\section*{One exponential, one lock-in reading}

I want the second-harmonic probe signal at finite modulation, for a single-exponential current--voltage curve, $e^{V/T}$. Each derivative multiplies it by $1/T$.

\textbf{Premises and conventions.} I measure the probe bias $V$ from the plasma potential and count collected electron current as positive. $T=k_BT_e/e$ is the electron temperature in volts. The electrons are Maxwellian and their retarded current is
\begin{equation}
I_e(V)=I_s\,e^{V/T},\qquad V\le 0 .
\end{equation}
The bias is $V_0+v\cos\theta$ with $\theta=\omega t$, so $v$ is a peak amplitude, not an rms value. The current follows the instantaneous bias, and $V_0+v<0$ keeps the whole swing on the retarding branch. I take the oxygen-ion current as linear in $V$ (plus a constant) over the swing. It then contributes at frequencies $0$ and $\omega$, and nothing at $2\omega$. The signal is the coefficient of $\cos 2\theta$:
\begin{equation}
A_2=\frac1\pi\int_0^{2\pi} I_e(V_0+v\cos\theta)\cos 2\theta\,d\theta .
\end{equation}

\textbf{Closed solution.} With $a=v/T$ and $I_e\equiv I_e(V_0)$, the current is $I_e\,e^{a\cos\theta}$. I expand the exponential in powers of $\cos\theta$ and use
\begin{equation}
\cos^n\theta=2^{-n}\sum_{j=0}^{n}\binom nj\cos\big((n-2j)\theta\big).
\end{equation}
A $\cos2\theta$ term needs $n-2j=\pm2$, hence even $n=2k+2$ with $j=k$ or $j=k+2$. The two binomials are equal, so the coefficient is $2^{1-n}\binom{n}{k}$. Dividing by the $n!$ of the exponential series gives
\begin{equation}
A_2=2I_e\sum_{k=0}^{\infty}\frac{(a/2)^{2k+2}}{k!\,(k+2)!}=2I_e\,I_2(a),
\end{equation}
where $I_2(a)$, with an argument $a$, is the modified Bessel function of order 2.

The small-signal recipe reads the second derivative as $I''_{\rm inf}=4A_2/v^2$. The true one is $I''=I_e/T^2$. Their ratio is
\begin{equation}
H(a)=\frac{I''_{\rm inf}}{I''}=\frac{8I_2(a)}{a^2}
=1+\frac{a^2}{12}+\frac{a^4}{384}+\cdots
\end{equation}
Every term is positive, so the recipe overestimates $I''$ for any $v>0$. The leading fractional excess is $v^2/(12T^2)$, and this leading term lies below the full excess.

\textbf{Numbers.} For the inductive oxygen plasma I set $k_BT_e=$ 3 eV and $v=$ 0.5 V, so $a=$ 0.1667. I assume a working point $V_0=$ −6 V and an assumed electron current there of 1 mA. These two values belong to the model; neither enters $H$.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
$A_2$ from the Bessel form & 0.0069605 mA \\
true $I''$ & 0.11111 mA/V$^2$ \\
inferred $I''_{\rm inf}$ & 0.11137 mA/V$^2$ \\
full excess $H-1$ & 0.23168\,\% \\
leading excess $a^2/12$ & 0.23148\,\% \\
\end{tabular}
\end{center}

I can also turn the question round: which $v$ gives a fractional excess of 0.01? Since $H$ increases with $a>0$, there is one root of $H(a)=1+{}$0.01. It gives $v=$ 1.037 V. The leading term alone gives $v=T\sqrt{12\times 0.01}=$ 1.039 V. That is slightly too generous, as it must be when the leading term underestimates the excess.

The full excess $H(a)-1$ is compared with its leading term $a^2/12$ as a function of $a=v/T$, the only parameter on which either depends. At my modulation, $a=$ 0.1667, marked by the vertical line, the two curves practically coincide. They separate as $a$ grows, and at $a=3$ the full excess is 99.6\,% where the leading term gives 75\,%.

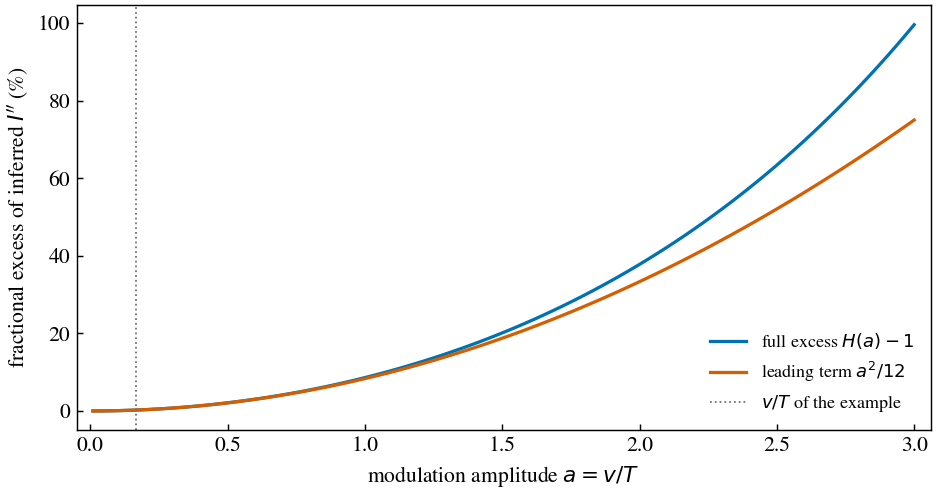

\textbf{Comparison with the general statement.} Now let $I(V)$ be any curve that equals its Taylor series about $V_0$ over the whole swing, with a radius of convergence larger than $v$. The same Fourier coefficient of $\cos^n\theta$ applies, with $v^nI^{(n)}(V_0)$ in place of $a^nI_e$:
\begin{equation}
A_2=2\sum_{k=0}^{\infty}\frac{(v/2)^{2k+2}}{k!\,(k+2)!}\,I^{(2k+2)}(V_0)
=\frac{v^2}{4}I''+\frac{v^4}{48}I''''+\cdots
\end{equation}
If $I''\neq0$, the leading fractional error is therefore
\begin{equation}
\frac{I''_{\rm inf}-I''}{I''}\simeq\frac{v^2}{12}\,\frac{I''''}{I''} .
\end{equation}
For my single exponential $I^{(n)}=I_e/T^n$. The general series then becomes the Bessel series term by term, and $I''''/I''=1/T^2$ returns $v^2/(12T^2)$. For another curve the sign of the leading error is the sign of $I''''/I''$.

\textbf{What I do with the reading.} In the model $H$ depends on $v/T$ and not on $V_0$. At fixed $v$, then,
\begin{equation}
\frac{d\ln A_2}{dV_0}=\frac1T ,
\end{equation}
so the finite modulation shifts the height of the $\ln A_2$ plot and leaves its slope alone. I take $T$ from the slope, compute $H(v/T)$, and divide $4A_2/v^2$ by it. This recovers $I''$ with no small-$v$ approximation, under the premises above.